# Worked problem: the saturation line of (Ni,Cu)₃Sn₄ in liquid tin

## Problem

A molten solder bump contains $N$ = 2 × 10⁻⁸ mol of atoms at $T$ = 523 K and fixed pressure. It is a closed system with overall mole fractions $z_\mathrm{Ni}$ = 0.45 at.% and $z_\mathrm{Cu}$ = 0.60 at.%, the rest being Sn. Use this model:

- The phases admitted are the liquid and $(\mathrm{Ni}_{1-y}\mathrm{Cu}_y)_3\mathrm{Sn}_4$, without interface or strain energy.
- Ni and Cu mix ideally on one sublattice of the compound, and Sn fills the other.
- The liquid is dilute: Ni and Cu obey Henry's law, and Sn obeys Raoult's law.
- The assumed solubilities of the end members in their binary liquids are $x_{\mathrm{Ni},0}$ = 0.50 at.% for Ni₃Sn₄ and $x_{\mathrm{Cu},0}$ = 3.0 at.% for a metastable Cu₃Sn₄ of the same structure.

All numerical results belong to this model and its assumed solubilities.

1. Derive the saturation condition.
2. Decide whether the fully liquid bump is supersaturated, and find the driving force for precipitation.
3. Find the equilibrium amount and composition of the compound.
4. Check the dilute limit used in these steps.

## Solution

### 1. Saturation condition

Write A for Ni, B for Cu and $(\mathrm{A}_{1-y}\mathrm{B}_y)_m\mathrm{Sn}_n$ for the compound, with $m=3$, $n=4$ and $r=n/m$. In a liquid with mole fractions $x_i$, the chemical potentials are

$$\mu_i=\mu_i^\circ+RT\ln x_i ,$$

where $R$ is the gas constant. The reference states are Henrian for the solutes and the pure liquid for Sn.

Let $G_A$ and $G_B$ be the molar Gibbs energies of the end members. A mole of formula units carries $m$ moles of mixing sites, so

$$G(y)=(1-y)G_A+yG_B+mRT\,[(1-y)\ln(1-y)+y\ln y].$$

Forming a small amount of compound from the liquid changes the Gibbs energy, per mole of formula units, by

$$\Delta G=G(y)-m(1-y)\mu_A-my\mu_B-n\mu_\mathrm{Sn}.$$

For $i=A,B$, define $K_i$ by $mRT\ln K_i=G_i-m\mu_i^\circ-n\mu_\mathrm{Sn}^\circ$. Collecting terms gives

$$\Delta G=mRT\left[(1-y)\ln\frac{1-y}{p_A}+y\ln\frac{y}{p_B}\right],\qquad p_i=\frac{x_i\,x_\mathrm{Sn}^{\,r}}{K_i}. \tag{1}$$

A binary liquid is saturated with its end member when $\Delta G=0$, that is $p_i=1$. Hence

$$K_i=x_{i0}(1-x_{i0})^r. \tag{2}$$

Because $G_A$ and $G_B$ are the ends of the single curve $G(y)$, both $x_{i0}$ refer to the same crystal structure, whether that end member is stable or metastable.

The derivative of (1) with respect to $y$ vanishes where $y/(1-y)=p_B/p_A$. The second derivative, $mRT/[y(1-y)]$, is positive, so this point is the minimum:

$$y^*=\frac{p_B}{S},\qquad \Delta G_\mathrm{min}=-mRT\ln S,\qquad S=p_A+p_B. \tag{3}$$

Precipitation lowers the Gibbs energy if $S>1$. Saturation is $S=1$, where

$$p_A=1-y,\qquad p_B=y. \tag{4}$$

In the dilute limit, $x_\mathrm{Sn}^{\,r}$ and $(1-x_{i0})^r$ tend to 1, so $p_i=x_i/x_{i0}$. Adding the two equations (4) gives a straight line between the end-member solubilities:

$$\boxed{\frac{x_A}{x_{A0}}+\frac{x_B}{x_{B0}}=1} \tag{5}$$

### 2. The fully liquid bump

Before precipitation $x_i=z_i$, so

$S=z_A/x_{A0}+z_B/x_{B0}$ = 0.90 + 0.20 = 1.10.

The liquid is supersaturated although each solute lies below its own binary solubility. At this Cu content, (5) allows a Ni content of $x_{A0}(1-z_B/x_{B0})$ = 0.40 at.%, less than the 0.45 at.% present.

With $mRT$ = 13.0 kJ/mol, (3) gives a driving force $-\Delta G_\mathrm{min}$ = 1.24 kJ per mole of formula units, reached at $y^*$ = 0.182.

### 3. Equilibrium amount and composition

Let $P$ be the amount of formula units precipitated, and set $q=mP/N$. The liquid retains $N-(m+n)P=N[1-(1+r)q]$ moles of atoms. With $w_A=1-y$ and $w_B=y$, the solute balances read

$$z_i=[1-(1+r)q]\,x_i+q\,w_i. \tag{6}$$

Since $q\le z_A+z_B$, the bracket also tends to 1 in the dilute limit. Inserting $x_i=w_ix_{i0}$ from (4) gives $w_i=z_i/(x_{i0}+q)$, and $w_A+w_B=1$ becomes

$$q^2+bq-d=0,$$

$$b=x_{A0}+x_{B0}-z_A-z_B,\qquad d=x_{A0}x_{B0}(S-1),$$

with $S$ the initial value from step 2. As $d>0$, one root is positive:

$$q=\tfrac12\left(\sqrt{b^2+4d}-b\right).$$

Here $b$ = 0.0245 and $d$ = 1.50 × 10⁻⁵, so $q$ = 5.98 × 10⁻⁴. The bump precipitates $P=qN/m$ = **3.98 × 10⁻¹² mol** of formula units, with $y=z_B/(x_{B0}+q)$ = **0.196**.

The remaining liquid holds 0.402 at.% Ni and 0.588 at.% Cu, a point on line (5).

The plot below shows this line for the assumed solubilities $x_{\mathrm{Ni},0}$ = 0.50 at.% and $x_{\mathrm{Cu},0}$ = 3.0 at.%, together with the liquid before and after precipitation. The fully liquid bump lies below the binary Ni solubility but above the line, in the supersaturated region. Because the compound is rich in Ni, precipitation brings the liquid down to the line with little change in its Cu content.

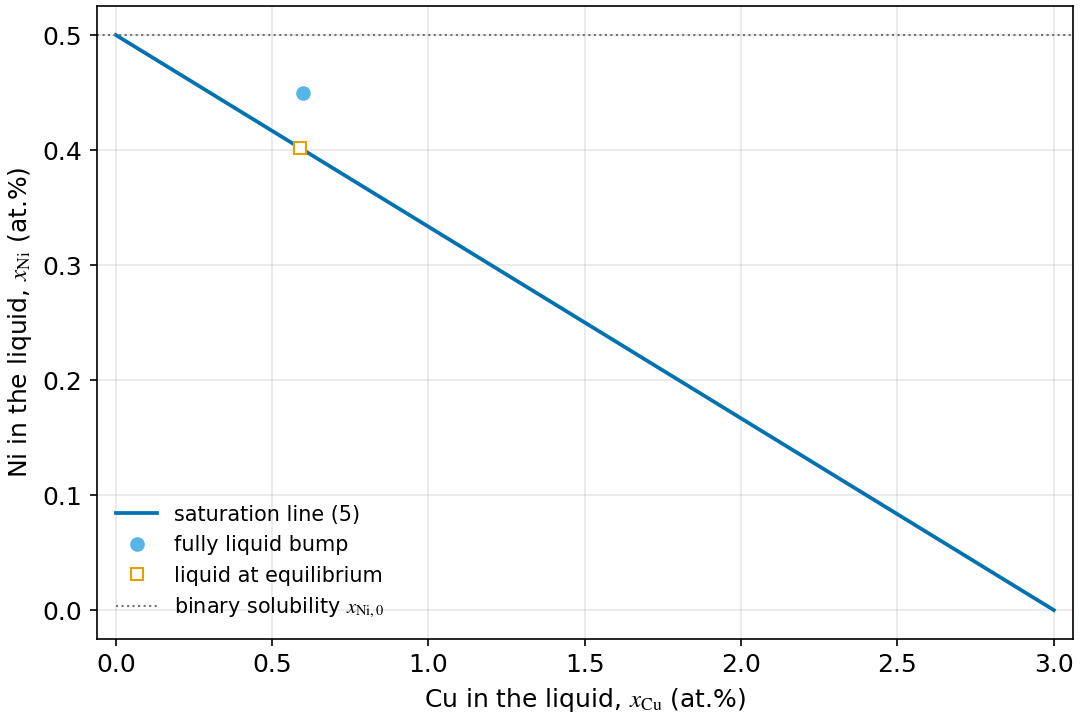

### 4. Check of the dilute limit

Take a point $x_i=w_ix_{i0}$ on the line and put $s=x_A+x_B$. Keeping the tin factors of (1) and (2) gives

$$S=\sum_{i=A,B} w_i\left(\frac{1-s}{1-x_{i0}}\right)^r=1+r\sum_{i=A,B} w_i(x_{i0}-s)+\dots$$

The first-order term vanishes because $\sum_i w_ix_{i0}=s$ and $\sum_i w_i=1$. The straight line therefore satisfies the saturation condition through first order in the solubilities. At the liquid composition of step 3, the unexpanded sum gives $S-1$ = 1.6 × 10⁻⁴.

To check the precipitate, solve the four equations (4) and (6) numerically for $x_A$, $x_B$, $y$ and $q$, keeping the tin factors and the bracket:

| Quantity | Dilute limit | All factors kept |
|---|---|---|
| Ni in the liquid (at.%) | 0.4020 | 0.4018 |
| Cu in the liquid (at.%) | 0.5883 | 0.5885 |
| Cu site fraction $y$ | 0.196 | 0.202 |
| Compound $P$ (mol) | 3.98 × 10⁻¹² | 4.07 × 10⁻¹² |

For this bump, the dilute limit underestimates $y$ by 2.7 % and $P$ by 2.1 %.